Appendix. Heat capacity and adiabatic gradient of partly ionised hydrogen

Problem

A small element of the column of a hydrogen arc has the pressure P₀ = 1 atm = 101325 Pa and the temperature T₀ = 15000 K. It contains a fixed number N of hydrogen nuclei, of which a fraction x is ionised by the reaction H ⇌ H⁺ + e⁻. Describe the element by a model with the following assumed properties. They define the range of validity of the formulas, and all numerical results are those of this model.

(i) The system is an electrically neutral mixture of atoms, protons and electrons. Molecules, negative ions and radiation are left out.

(ii) The three species are classical, nonrelativistic ideal gases at one common temperature. The interaction between the free particles is left out.

(iii) The atom has the mass m_H = m_p + m_e and a single bound level, the ground state of the Coulomb problem. Its binding energy is I = m_r c²α²/2, where m_r = m_e m_p/m_H is the reduced mass.

(iv) The electron spin gives the atom and the free electron the statistical weight 2, and the proton has the weight 1. The nuclear spin, which would double the weights of atom and proton alike, is not counted.

(v) The composition keeps its equilibrium value during a change of state. A change in which x is held fixed instead is called frozen.

The constants are

k = 1.3806 × 10⁻²³ J/K,  h = 6.6261 × 10⁻³⁴ J s,
m_e = 9.1094 × 10⁻³¹ kg,  m_p = 1.6726 × 10⁻²⁷ kg,
c = 2.9979 × 10⁸ m/s,  α = 0.0072974,
1 eV = 1.6022 × 10⁻¹⁹ J.

(a) Find the degree of ionisation, the electron density and the mass density.

(b) Find the heat capacities at constant volume and at constant pressure, per nucleus and per unit mass.

(c) Find the adiabatic gradient ∇_ad = (∂ ln T/∂ ln P)_S and the adiabatic exponent Γ₁ = −(∂ ln P/∂ ln V)_S, where S is the entropy and V the volume.

(d) The element is compressed reversibly to P₂ = 2 atm, without exchange of heat and without electrical heating. Find the final temperature, the final degree of ionisation and the work done per nucleus.

(e) Follow the heat capacities and ∇_ad along the isobar P = P₀ from 10000 K to 25000 K, and locate the minimum of ∇_ad.

Solution

1. Free energy and ionisation equilibrium

Extensive quantities are taken per nucleus: v = V/N is the volume, f the Helmholtz free energy, ε the internal energy, w = ε + Pv the enthalpy and s the entropy. The zero of energy is an atom at rest, so that a free proton and a free electron at rest together have the energy I. Three abbreviations are used throughout:

u = I/kT,  Φ = 5/2 + u,  a = x(1 − x).

A classical ideal gas of N_i particles with mass m_i and weight g_i has the partition function (g_i V/λ_i³)^(N_i)/N_i!, apart from the factor for its energy at rest. Here λ_i = h/√(2πm_i kT) is the thermal wavelength. The mixture holds N(1 − x) atoms, Nx protons and Nx electrons. Multiplying the three partition functions and using Stirling's formula for large N gives

f = (1 − x)kT {ln[(1 − x)λ_H³/(2v)] − 1} + xkT {ln[xλ_p³/v] − 1} + xkT {ln[xλ_e³/(2v)] − 1} + xI.  (A1)

At fixed T and v the equilibrium composition minimises f. The derivative is

∂f/∂x = kT ln[x²λ³/((1 − x)v)] + I,

where λ = λ_p λ_e/λ_H = h/√(2πm_r kT); the spin weights of the atom and the electron have cancelled. The second derivative, kT[2/x + 1/(1 − x)], is positive, so the zero of the first derivative is the minimum. This condition is the Saha equation,

x²/(1 − x) = (v/λ³) exp(−u).  (A2)

Since ∂f/∂x vanishes in equilibrium, the derivatives P = −∂f/∂v and s = −∂f/∂T may be taken at fixed x. With ε = f + Ts and λ_i proportional to T^(−1/2), they give

Pv = (1 + x)kT,  (A3)

ε = (3/2)(1 + x)kT + xI,  w = (5/2)(1 + x)kT + xI.  (A4)

Eliminating v between (A2) and (A3) gives the equilibrium at a prescribed pressure:

x²/(1 − x²) = K,  K = [kT/(Pλ³)] exp(−u),  x = √[K/(1 + K)].  (A5)

For part (a), the binding energy is I = 13.598 eV and the thermal energy is kT₀ = 1.2926 eV. Hence u = 10.52 and Φ = 13.02. The thermal wavelength is λ = 0.6088 nm, and the volume per free particle is kT₀/P₀ = 2.044 × 10⁻²⁴ m³. Therefore

K = (2.044 × 10⁻²⁴ m³ / 2.256 × 10⁻²⁸ m³) × 2.699 × 10⁻⁵ = 0.2445,

x₀ = 0.4432,  a = 0.2468.

By (A3) the volume per nucleus is v₀ = 2.95 × 10⁻²⁴ m³. The electron density is n_e = x₀/v₀ = 1.50 × 10²³ m⁻³, and the mass density is ρ = m_H/v₀ = 5.67 × 10⁻⁴ kg/m³.

2. Heat capacities

The heat capacities require the response of x to a change of state. Because λ⁻³ is proportional to T^(3/2) and du = −u d ln T, the logarithmic differentials of (A2) and (A5) are

[(2 − x)/a] dx = (3/2 + u) d ln T + d ln v,  (A6)

[2/(a(1 + x))] dx = Φ d ln T − d ln P.  (A7)

The differentials of the energy and the enthalpy (A4) are

dε = (3/2)(1 + x)k dT + kT(3/2 + u) dx,

dw = (5/2)(1 + x)k dT + kTΦ dx.  (A8)

One ionisation thus takes the energy kT(3/2 + u): the binding energy plus the mean kinetic energy of the additional particle. The corresponding enthalpy is kTΦ.

At constant volume, (A6) gives T(∂x/∂T)_v = (3/2 + u)a/(2 − x). Inserting this in dε yields the heat capacity per nucleus,

c_V = k[(3/2)(1 + x) + (3/2 + I/kT)² x(1 − x)/(2 − x)].  (A9)

At constant pressure, (A7) gives T(∂x/∂T)_P = Φa(1 + x)/2. Inserting this in dw yields

c_P = k[(5/2)(1 + x) + Φ²a(1 + x)/2] = (k/2)(1 + x)(5 + aΦ²).  (A10)

In each square bracket the first term is the frozen heat capacity of 1 + x particles, and the second is the contribution of the reaction. The reaction energy or enthalpy enters squared because it fixes both the heat taken up per ionisation and the rate at which x grows with temperature.

For part (b), with the frozen term written first,

c_V = (2.16 + 22.90)k = 25.07 k = 3.46 × 10⁻²² J/K,

c_P = (3.61 + 30.19)k = 33.80 k = 4.67 × 10⁻²² J/K.

These are 11.6 and 9.37 times the respective frozen values. The mass per nucleus is m_H at any x, and k/m_H = 8.250 kJ/(kg K). The heat capacities per unit mass are therefore

c_V/m_H = 207 kJ/(kg K),  c_P/m_H = 279 kJ/(kg K).

3. Adiabatic gradient and adiabatic exponent

For a closed system in chemical equilibrium, T ds = dw − v dP. With (A3) and (A8) this reads

ds/k = (5/2)(1 + x) d ln T + Φ dx − (1 + x) d ln P.

Substituting dx from (A7) and collecting terms gives

ds/k = [(1 + x)/2] [(5 + aΦ²) d ln T − (2 + aΦ) d ln P].  (A11)

Setting ds = 0 gives the adiabatic gradient,

∇_ad = [2 + x(1 − x)Φ]/[5 + x(1 − x)Φ²].  (A12)

The numerator can be written as 5 × (2/5) + aΦ² × (1/Φ). Thus ∇_ad is a weighted mean of 2/5 and 1/Φ, with weights 5 and aΦ² that stand in the ratio of the frozen and reaction parts of c_P. The value 2/5 is the frozen gradient, obtained by putting dx = 0 in the expression for ds that precedes (A11). The value 1/Φ is, by (A7), the slope d ln T/d ln P of a line on which the equilibrium value of x is constant. Since Φ > 5/2, it follows for 0 < x < 1 that

1/Φ < ∇_ad < 2/5.

For part (c), aΦ = 3.213 and aΦ² = 41.83, so that

∇_ad = 5.213/46.83 = 0.111.

The lower bound is 1/Φ = 0.0768, and it carries 89 % of the weight in the mean.

The adiabatic exponent follows from the change of volume. By (A3), d ln v = dx/(1 + x) + d ln T − d ln P, and with (A7) this becomes

d ln v = (1 + aΦ/2) d ln T − (1 + a/2) d ln P.  (A13)

On an adiabat d ln T = ∇_ad d ln P, so 1/Γ₁ = 1 + a/2 − (1 + aΦ/2)∇_ad. When (A12) is inserted, the terms in a² cancel and leave

Γ₁ = (5 + aΦ²)/{3 + a[(Φ − 1)² + 3/2]} = 1.20.  (A14)

Comparison with (A9) and (A10) shows that Γ₁ = (c_P/c_V)/(1 + a/2). The exponent is therefore smaller than the ratio of the heat capacities, which is c_P/c_V = 1.35. For a frozen change both equal 5/3.

Equation (A13) also provides a check on part (b). The thermodynamic identity c_P − c_V = −T(∂v/∂T)_P²/(∂v/∂P)_T gives

c_P − c_V = k(1 + x)(2 + aΦ)²/[2(2 + a)] = 8.73 k,

which is the difference of the two heat capacities found above.

4. Finite adiabatic compression

The gradient (A12) changes along an adiabat, so part (d) is solved with the entropy itself. Adding (A3) to (A1) and using ∂f/∂x = 0 to combine the logarithms gives the Gibbs energy per nucleus,

f + Pv = kT ln[(1 − x)λ_H³/(2v)].

The entropy follows from Ts = w − (f + Pv). Taking w from (A4), and v = λ³ exp(u) x²/(1 − x) from (A2), one obtains

s/k = (1 + x)Φ + 2 ln[x/(1 − x)] + ln 2 + (3/2) ln(m_H/m_r).  (A15)

The last two terms are constants. An adiabat is therefore a curve

(1 + x)Φ + 2 ln[x/(1 − x)] = C,

and the initial state fixes C = 18.335. With x as the parameter, the whole curve is given by

Φ(x) = {C − 2 ln[x/(1 − x)]}/(1 + x),

T(x) = I/{k[Φ(x) − 5/2]},

P(x) = (kT/λ³) exp(−u) (1 − x²)/x²,  (A16)

where λ and u in the last line are evaluated at T(x).

The direction in which x moves follows from (A7) and (A12). Since Φ∇_ad − 1 = 2u/(5 + aΦ²),

(∂x/∂ ln P)_S = a(1 + x)u/(5 + aΦ²).  (A17)

This is positive, with the value 0.0800 in the initial state. Adiabatic compression thus increases the ionisation, and P(x) is monotonic, so the equation P(x) = P₂ has no more than one root. Solving it numerically gives

x₂ = 0.5008,  T₂ = 16247 K.

Holding the gradient at its initial value would give T₀(P₂/P₀)^∇_ad = 16203 K, which is 44 K below T₂. A frozen compression would give T₀(P₂/P₀)^(2/5) = 19793 K, a temperature rise 3.84 times that of the equilibrium compression. An isothermal compression to P₂ would multiply K by P₀/P₂ and lower the degree of ionisation to 0.330.

No heat is exchanged, so the work W done on the gas per nucleus equals the increase of ε. From (A4),

W = (3/2)k[(1 + x₂)T₂ − (1 + x₀)T₀] + (x₂ − x₀)I
 = 0.354 eV + 0.783 eV = 1.137 eV.

The second term, the binding energy supplied to the newly ionised atoms, takes 69 % of the work. The remainder becomes translational energy.

5. The ionisation zone along the isobar

For part (e), equation (A5) gives x at each temperature for P = P₀, and (A9), (A10) and (A12) give the other columns.

T (K)      x      c_V/k      c_P/k      ∇_ad
10000      0.021      4.70      6.14      0.198
12500      0.136      14.30      18.13      0.118
15000      0.443      25.07      33.80      0.111
17500      0.786      18.01      24.39      0.144
20000      0.935      7.93      11.18      0.228
22500      0.978      4.46      6.83      0.319
25000      0.992      3.49      5.62      0.367

The position of the minimum of ∇_ad is restricted by the partial derivatives of (A12), taken with a and Φ as independent variables:

∂∇_ad/∂a = −2Φu/(5 + aΦ²)²,

∂∇_ad/∂Φ = −a(aΦ² + 4Φ − 5)/(5 + aΦ²)².

Both are negative, because Φ > 5/2. As the temperature rises along an isobar, Φ falls and, by (A7), x grows. Once x has reached 1/2, the product a = x(1 − x) falls as well, and both changes raise ∇_ad. The minimum must therefore lie at x < 1/2.

Numerical minimisation over the tabulated range gives ∇_ad = 0.109 at T = 1.41 × 10⁴ K, where x = 0.317. In the same range c_P reaches its maximum of 34.3 k at T = 1.54 × 10⁴ K, where x = 0.509. The arc element at 15000 K, with c_V = 25.1 k, c_P = 33.8 k and ∇_ad = 0.111, lies between these two extrema.

A broad dip marks the ionisation zone in the plot of ∇_ad against temperature, drawn from (A12) at the fixed pressure P₀ = 1 atm together with the bounds 2/5 and 1/Φ. Where the gas is almost neutral or almost fully ionised, the gradient is close to the frozen value 2/5. In between, the reaction part of c_P dominates and pulls the gradient towards 1/Φ, although it stays above this bound even at its minimum of 0.109.

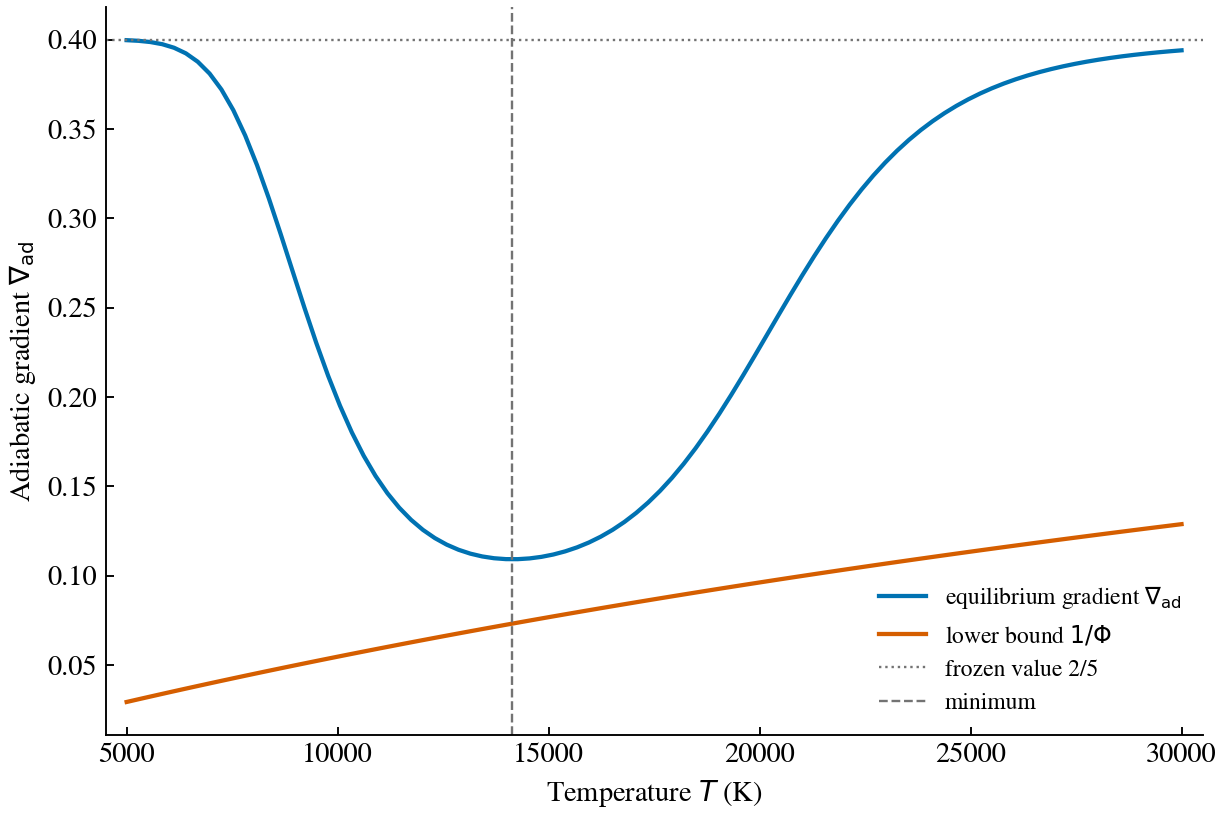

